Cook's criterion and the rate of convergence of the wave operators

A scattering calculation replaces the motion of a particle long before and long after a collision by free motion. The wave operators are the limits that express this replacement. We derive a sufficient condition for these limits to exist, Cook's criterion, and obtain from it a bound on the error made by stopping at a finite time. We then evaluate the bound for an electron near a screened donor in a model of n-type silicon.

1. Premises and notation

A spinless particle of constant, isotropic mass m moves in infinite three-dimensional space. Its position is x, and r = |x|. Three measures of the size of a function ψ are needed:

‖ψ‖ = ‖ψ‖₂ = (∫ |ψ|² d³x)^(1/2),

‖ψ‖₁ = ∫ |ψ| d³x,

‖ψ‖∞ = the least upper bound of |ψ|, ignoring sets of zero volume.

The functions with finite ‖ψ‖₂ form the state space L², and those with finite ‖ψ‖₁ form L¹. Convergence of states means convergence in the norm ‖ψ‖. A set of states is called dense if its members approximate every state in L² as closely as desired.

The Fourier transform is taken as

ψ̂(k) = (2π)^(−3/2) ∫ exp(−ik·x) ψ(x) d³x,

so that ‖ψ̂‖ = ‖ψ‖ by Plancherel's theorem. The free Hamiltonian H₀ = −ħ²∇²/(2m) multiplies ψ̂ by ħ²k²/(2m). It is self-adjoint on its domain D, the set of states for which k²ψ̂ is also square-integrable.

The full Hamiltonian is H = H₀ + V. The potential V(x) is real and independent of time, and we assume that it can be split as V = W + Z, with W square-integrable and Z bounded. Either part may be zero.

2. The full Hamiltonian generates a time evolution

We first show that V acts on every state in D. Let b be a positive wave number, and write ψ̂ as the product of 1/(k² + b²) and (k² + b²)ψ̂. Since ∫ d³k/(k² + b²)² = π²/b, the inverse Fourier transform and the Cauchy–Schwarz inequality give

‖ψ‖∞ ≤ (2π)^(−3/2) ∫ |ψ̂| d³k ≤ (8πb)^(−1/2) ‖(k² + b²)ψ̂‖.

The last norm is at most (2m/ħ²)‖H₀ψ‖ + b²‖ψ‖. Together with ‖Vψ‖ ≤ ‖W‖₂‖ψ‖∞ + ‖Z‖∞‖ψ‖, this yields

‖Vψ‖ ≤ α‖H₀ψ‖ + β‖ψ‖,   (1)

where α = (2m/ħ²)(8πb)^(−1/2)‖W‖₂ and β = b²(8πb)^(−1/2)‖W‖₂ + ‖Z‖∞.

Choose b large enough that α < 1. The Kato–Rellich theorem states that a symmetric perturbation obeying (1) with α < 1 leaves the Hamiltonian self-adjoint on the same domain. A real V is symmetric, so H is self-adjoint on D. By Stone's theorem the evolution operators

U₀(t) = exp(−iH₀t/ħ),   U(t) = exp(−iHt/ħ)

are unitary, which means that they are invertible and preserve the norm. Acting on any state they depend continuously on t. Acting on a state in D they keep it in D and can be differentiated with respect to t. We write φₜ = U₀(t)φ for a freely moving packet.

3. The wave operators and the finite-time error

Define the unitary operator

Ω(t) = U(−t)U₀(t).

It carries a state freely from time 0 to time t and then back to time 0 with the potential switched on. The wave operators are defined by

Ω±φ = lim Ω(t)φ as t → ±∞.   (2)

In our convention the sign on Ω± is the sign of the time in the limit. We say that Ω± exists if the limit exists for every φ in L².

For T > 0 the error at time T is

δ±(T) = ‖Ω±φ − Ω(±T)φ‖.

Applying U(±T) inside the norm does not change it, so

δ±(T) = ‖U(±T)Ω±φ − U₀(±T)φ‖.   (3)

The error is therefore the distance between two packets at time ±T: the one that moves in the potential, starting from Ω±φ at time 0, and the free one, starting from φ.

This distance controls probabilities. Let χ and χ′ be normalised states a distance δ apart, and let P be the projector on the outcome of a measurement. Then ‖Pχ‖ and ‖Pχ′‖ differ by at most δ, and their sum is at most 2. The probabilities ‖Pχ‖² and ‖Pχ′‖² thus differ by at most 2δ.

4. Cook's criterion

Statement. Let M be a dense set of states contained in D. Suppose that for each φ in M the integral of ‖Vφₜ‖ over t, from some finite time to +∞, converges. Then Ω₊ exists. If the corresponding integral toward −∞ converges, Ω₋ exists. For φ in M the errors obey

δ±(T) ≤ (1/ħ) ∫ from T to ∞ of ‖V U₀(±t)φ‖ dt.   (4)

The right side contains the free motion and the potential, so it can be estimated without solving the scattering problem. We prove the statement for Ω₊. Replacing t by −t gives the proof for Ω₋.

Step 1: differentiate. For φ in D and a time step s, adding and subtracting U(−t−s)φₜ gives

[Ω(t+s) − Ω(t)]φ/s = U(−t−s) [U₀(s) − 1]φₜ/s + U(−t) [U(−s) − 1]φₜ/s.

The state φₜ lies in D, the common domain of H₀ and H. As s → 0, the first term tends to −(i/ħ)U(−t)H₀φₜ, because U(−t−s) preserves norms and is continuous in s. The second tends to +(i/ħ)U(−t)Hφₜ. The kinetic energy cancels in the sum, leaving

d[Ω(t)φ]/dt = (i/ħ) U(−t) V φₜ.   (5)

Step 2: integrate. Apply (1) to the difference of φₜ at two neighbouring times. Both φₜ and H₀φₜ = U₀(t)H₀φ are continuous in t, so Vφₜ is continuous as well. The right side of (5) is then continuous, and the fundamental theorem of calculus gives

Ω(t₂)φ − Ω(t₁)φ = (i/ħ) ∫ from t₁ to t₂ of U(−t)Vφₜ dt.

The norm of an integral is at most the integral of the norm, and U(−t) drops out of the norm. For t₂ > t₁,

‖Ω(t₂)φ − Ω(t₁)φ‖ ≤ (1/ħ) ∫ from t₁ to t₂ of ‖Vφₜ‖ dt.   (6)

Step 3: take the limit on M. For φ in M the integral up to infinity converges, so the right side of (6) tends to zero as t₁ and t₂ both grow. This is the Cauchy condition for Ω(t)φ. The space L² is complete, meaning that the Cauchy condition guarantees a limit, so Ω₊φ exists. Setting t₁ = T and letting t₂ → ∞ in (6) gives (4).

Step 4: extend to all states. Let ψ be any state and φ a member of M. Since each Ω(t) preserves the norm, the triangle inequality gives

‖Ω(t₂)ψ − Ω(t₁)ψ‖ ≤ 2‖ψ − φ‖ + ‖Ω(t₂)φ − Ω(t₁)φ‖.

The first term can be made as small as desired by the choice of φ, because M is dense. With φ fixed, the second term tends to zero at large times by Step 3. Hence Ω(t)ψ also meets the Cauchy condition, and the proof is complete.

Two properties follow. A limit of states of equal norm has that norm, so ‖Ω±ψ‖ = ‖ψ‖. Also, letting t → ±∞ in the identity U(s)Ω(t+s) = Ω(t)U₀(s) gives U(s)Ω± = Ω±U₀(s). The wave operators thus conserve probability and turn free motion into motion in the potential.

5. How fast a free packet spreads

To use the criterion we need the decay of ‖Vφₜ‖. It comes from a bound on the largest amplitude of the freely moving packet. Let φ belong to both L¹ and L². Free evolution multiplies φ̂ by exp(−iħk²t/(2m)). Insert a damping factor exp(−ηk²) with η > 0, so that the multiplier becomes exp(−wk²) with

w = η + iħt/(2m).

For each Cartesian component q of k we use the Gaussian integral

∫ from −∞ to ∞ of exp(iqy − wq²) dq = (π/w)^(1/2) exp(−y²/(4w)),   (7)

which holds for real y and Re w > 0, with the principal square root. The damping and the finiteness of ‖φ‖₁ make the double integral over position and wave vector absolutely convergent, so Fubini's theorem lets us integrate over k first. The damped packet at the point x is

(4πw)^(−3/2) ∫ exp(−|x − x′|²/(4w)) φ(x′) d³x′.

Since Re(1/w) > 0, the exponential has modulus at most 1. Since |w| ≥ ħ|t|/(2m), the prefactor has modulus at most (m/(2πħ|t|))^(3/2). Neither bound depends on η.

As η → 0, the damped packet converges to φₜ in L², by Plancherel's theorem and dominated convergence. A sequence that converges in L² has a subsequence that converges at almost every point, so the bound passes to the limit. For t ≠ 0,

‖φₜ‖∞ ≤ (m/(2πħ|t|))^(3/2) ‖φ‖₁.   (8)

Each of the three dimensions contributes one factor |t|^(−1/2).

6. Square-integrable potentials

Suppose that ‖V‖₂ is finite. The premise of Section 1 holds with Z = 0. Take for M the states that lie in both D and L¹. This set contains all smooth functions that vanish outside a bounded region, and it is therefore dense.

In the integral of |V|²|φₜ|², replace |φₜ| by its upper bound and use (8):

‖Vφₜ‖ ≤ ‖V‖₂ ‖φₜ‖∞ ≤ ‖V‖₂ ‖φ‖₁ (m/(2πħ|t|))^(3/2).   (9)

The integral of t^(−3/2) from T to ∞ converges and equals 2T^(−1/2). Cook's criterion is met in both time directions, so Ω₊ and Ω₋ exist. Inserting (9) in (4) gives the rate of convergence:

δ±(T) ≤ B(T) = (2/ħ) ‖V‖₂ ‖φ‖₁ (m/(2πħ))^(3/2) T^(−1/2).   (10)

No condition was placed on the sign or the strength of V.

The bound extends to every φ that lies in both L¹ and L². By cutting off and smoothing, such a φ can be approximated by members of M in both norms at once. When φ is replaced by φ′, the left side of (10) changes by at most 2‖φ − φ′‖, and the right side by at most a constant times ‖φ − φ′‖₁. The inequality therefore survives the limit.

For a normalised packet it is convenient to write

B(T) = (T*/T)^(1/2),   T* = (4/ħ²) ‖V‖₂² ‖φ‖₁² (m/(2πħ))³.   (11)

Here ‖V‖₂² has the dimension energy² × length³, ‖φ‖₁² has length³, and m/ħ has time/length², so T* is a time. To guarantee an error no larger than a tolerance δ₀, it suffices to take T ≥ T*/δ₀².

7. Potentials with a power-law tail

Now suppose instead that

|V(x)| ≤ C (1 + r/ℓ)^(−1−ε),   (12)

where C is an energy, ℓ is a length and ε > 0. Such a potential is bounded, so the premise of Section 1 holds with W = 0. For ε ≤ 1/2 the right side of (12) is not square-integrable, and a separate argument is needed. If (12) holds for one ε, it holds for every smaller one, so we may take 0 < ε < 1/2.

Step 1: choose the packets. Fix a width σ and consider the normalised Gaussians with arbitrary centre a,

g(x) = (2πσ²)^(−3/4) exp(−|x − a|²/(4σ²)).

By (7), their transforms are

ĝ(k) = (2σ²/π)^(3/4) exp(−σ²k² − ik·a).

They lie in D, and direct integration gives ‖g‖₁ = (8πσ²)^(3/4). Let M be the set of finite linear combinations of these Gaussians.

Step 2: show that M is dense. Suppose that ψ is orthogonal to g for every centre a. By Plancherel's theorem,

∫ ψ̂(k) exp(−σ²k²) exp(ik·a) d³k = 0 for all a.

The function ψ̂(k) exp(−σ²k²) is integrable, being a product of two square-integrable functions, and its Fourier transform vanishes. By the uniqueness theorem for Fourier transforms it is zero. The Gaussian factor has no zeros, so ψ = 0. A linear subspace of L² to which no nonzero state is orthogonal is dense.

Step 3: evolve the packets. Free motion replaces σ² in the exponent of ĝ by σ² + iħt/(2m) = σ²(1 + iut/σ), where u = ħ/(2mσ) is the spreading speed. Transforming back with (7),

gₜ(x) = (2πσ²)^(−3/4) (1 + iut/σ)^(−3/2) exp(−|x − a|²/(4σ²(1 + iut/σ))).

The probability density is again a normalised Gaussian:

|gₜ(x)|² = (2πσₜ²)^(−3/2) exp(−|x − a|²/(2σₜ²)),   σₜ² = σ² + u²t².   (13)

Step 4: estimate ‖Vgₜ‖. From (12), |V|² ≤ C²(ℓ/r)^(2+2ε). Split the integral of r^(−2−2ε)|gₜ|² at the radius r = σₜ. Inside this sphere, replace the density by its peak value. The contribution is at most

(2πσₜ²)^(−3/2) 4π ∫ from 0 to σₜ of r^(−2ε) dr = (2/π)^(1/2) σₜ^(−2−2ε)/(1 − 2ε),

where ε < 1/2 makes the integral converge at the origin. Outside the sphere, r^(−2−2ε) is at most σₜ^(−2−2ε) and the total probability is at most 1, so the contribution is at most σₜ^(−2−2ε). Adding the two parts gives, for any centre a,

‖Vgₜ‖ ≤ CK (ℓ/σₜ)^(1+ε),   K² = 1 + (2/π)^(1/2)/(1 − 2ε).   (14)

Step 5: integrate over time. Since σₜ ≥ u|t|, the right side of (14) is at most a constant times |t|^(−1−ε), which is integrable at large times. By the triangle inequality the time integral converges for every member of M. Cook's criterion is met, so Ω₊ and Ω₋ exist. For a single Gaussian, (4) gives

δ±(T) ≤ (CK/(ħε)) (ℓ/u)^(1+ε) T^(−ε).   (15)

The Gaussians also lie in L¹, so they obey (9). One more use of the triangle inequality shows that the wave operators exist for any sum of a square-integrable potential and a potential obeying (12).

The strict inequality ε > 0 is needed for the time integral to converge. For the Coulomb potential V = −A/r with A > 0, and a Gaussian centred at the origin, (13) gives

‖Vgₜ‖² = 4πA² (2πσₜ²)^(−3/2) ∫ from 0 to ∞ of exp(−r²/(2σₜ²)) dr = A²/σₜ².

The integral of ‖Vgₜ‖ from 0 to T is then (A/u) arsinh(uT/σ), which grows without limit. For this potential and packet, (4) supplies no finite bound.

8. Illustration: a screened donor in n-type silicon

The model. One ionised donor of charge +e sits at the origin of an infinite medium of permittivity κε₀, where ε₀ is the vacuum permittivity and κ the static dielectric constant. The remaining donors form a uniform background that neutralises a mean electron density n. The electrons screen the donor according to Boltzmann statistics at temperature Θ, taken to first order in the electrostatic potential Φ. The scattered electron moves in a single isotropic parabolic band and feels this static potential alone.

With k_B the Boltzmann constant, the linearised electron density is n(1 + eΦ/(k_BΘ)). For r > 0, Poisson's equation becomes

∇²Φ = Φ/λ²,   λ = (κε₀k_BΘ/(ne²))^(1/2).

The spherically symmetric solution that decays at infinity and matches the point charge at the origin gives the Brooks–Herring potential energy V = −eΦ:

V(r) = −(A/r) exp(−r/λ),   A = e²/(4πκε₀).

This potential is unbounded at the origin, so it does not obey (12). It is square-integrable, because the factor r² in the volume element cancels the singularity:

‖V‖₂² = 4πA² ∫ from 0 to ∞ of exp(−2r/λ) dr = 2πA²λ.   (16)

By Section 6, both wave operators exist for every finite screening length λ, and (10) applies.

The packet. Take the Gaussian centred on the donor at t = 0. Its wave-vector distribution is proportional to exp(−2σ²k²). We choose σ so that this equals the Maxwell distribution, proportional to exp(−ħ²k²/(2mk_BΘ)). This gives

σ = ħ/(2(mk_BΘ)^(1/2)),   u = (k_BΘ/m)^(1/2).

For a Gaussian, ‖g‖₁²(m/(2πħ))³ = (2πu²)^(−3/2). Inserting this and (16) in (11) gives

T* = (8/π)^(1/2) (A/(ħu))² λ/u.   (17)

Apart from the numerical factor, T* is the time λ/u in which the packet spreads over one screening length, multiplied by the square of the dimensionless coupling A/(ħu). At fixed temperature it is proportional to n^(−1/2).

The numbers. Take Θ = 300 K and n = 10¹⁷ cm⁻³. For silicon at this temperature, κ = 11.7 (compiled value, Ioffe Institute). For the band we assume a mass m of 0.3 times the free-electron mass. The results rest on this assumed mass and on the chosen packet, and they are those of the model.

The potential has A = 123 meV nm and λ = 12.9 nm, so ‖V‖₂² = 1.23 eV² nm³. The packet has σ = 1.57 nm, u = 1.23 × 10⁵ m/s and ‖g‖₁² = 485 nm³. The coupling is A/(ħu) = 1.52, and λ/u = 0.105 ps. Equation (17) gives

T* = 0.387 ps.

The packet width (13) and the error bound (11) at three times are:

T = 1 ps:   width 123 nm,   δ± ≤ 0.622
T = 10 ps:   width 1230 nm,   δ± ≤ 0.197
T = 100 ps:   width 1.23 × 10⁴ nm,   δ± ≤ 0.0622

We can also find how much was given away in passing from Cook's integral (4) to the closed form (10). With the density (13) and the substitution y = 2r/λ,

‖Vgₜ‖² = ‖V‖₂² (2πσₜ²)^(−3/2) J(t),

J(t) = ∫ from 0 to ∞ of exp(−y − λ²y²/(8σₜ²)) dy.

For t > 0, the ratio of ‖Vgₜ‖ to its bound (9) is therefore

Q(t) = (ut/σₜ)^(3/2) J(t)^(1/2).

Both factors increase with t and tend to 1. The right side of (4) thus lies between Q(T)B(T) and B(T). Here Q = 0.9985 at 1 ps, so from that time on B(T) reproduces Cook's integral to better than 1 percent. The error δ± itself lies at or below that integral.

Finally, set the tolerance at δ₀ = 0.1. By (3) and (11), the packet scattered by the model donor is within this distance of its free counterpart at all times beyond T*/δ₀² = 38.7 ps, in the future for Ω₊ and in the past for Ω₋.

The passage from Cook's integral (4) to the closed form (10) is shown for the model donor at Θ = 300 K and n = 10¹⁷ cm⁻³ by plotting B(T) and Q(T)B(T), between which the integral lies. The two curves merge once T is well beyond λ/u = 0.105 ps, when the packet has spread over many screening lengths. The bound B(T) falls only as T^(−1/2) and reaches the tolerance δ₀ = 0.1 at T = 38.7 ps.

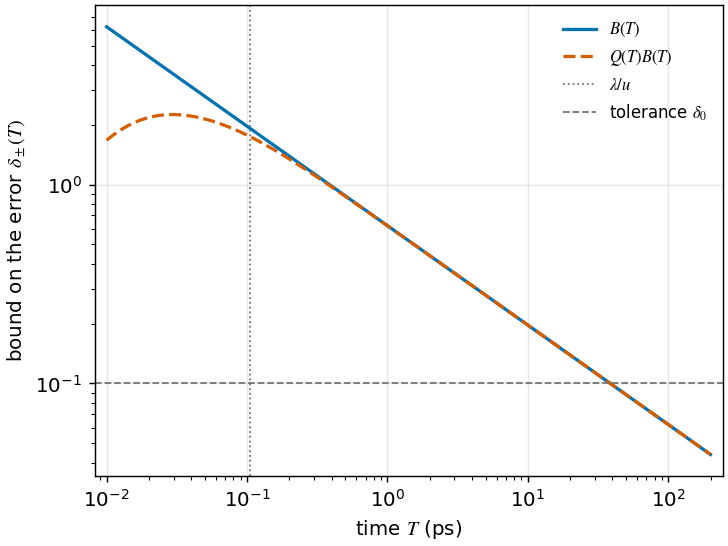

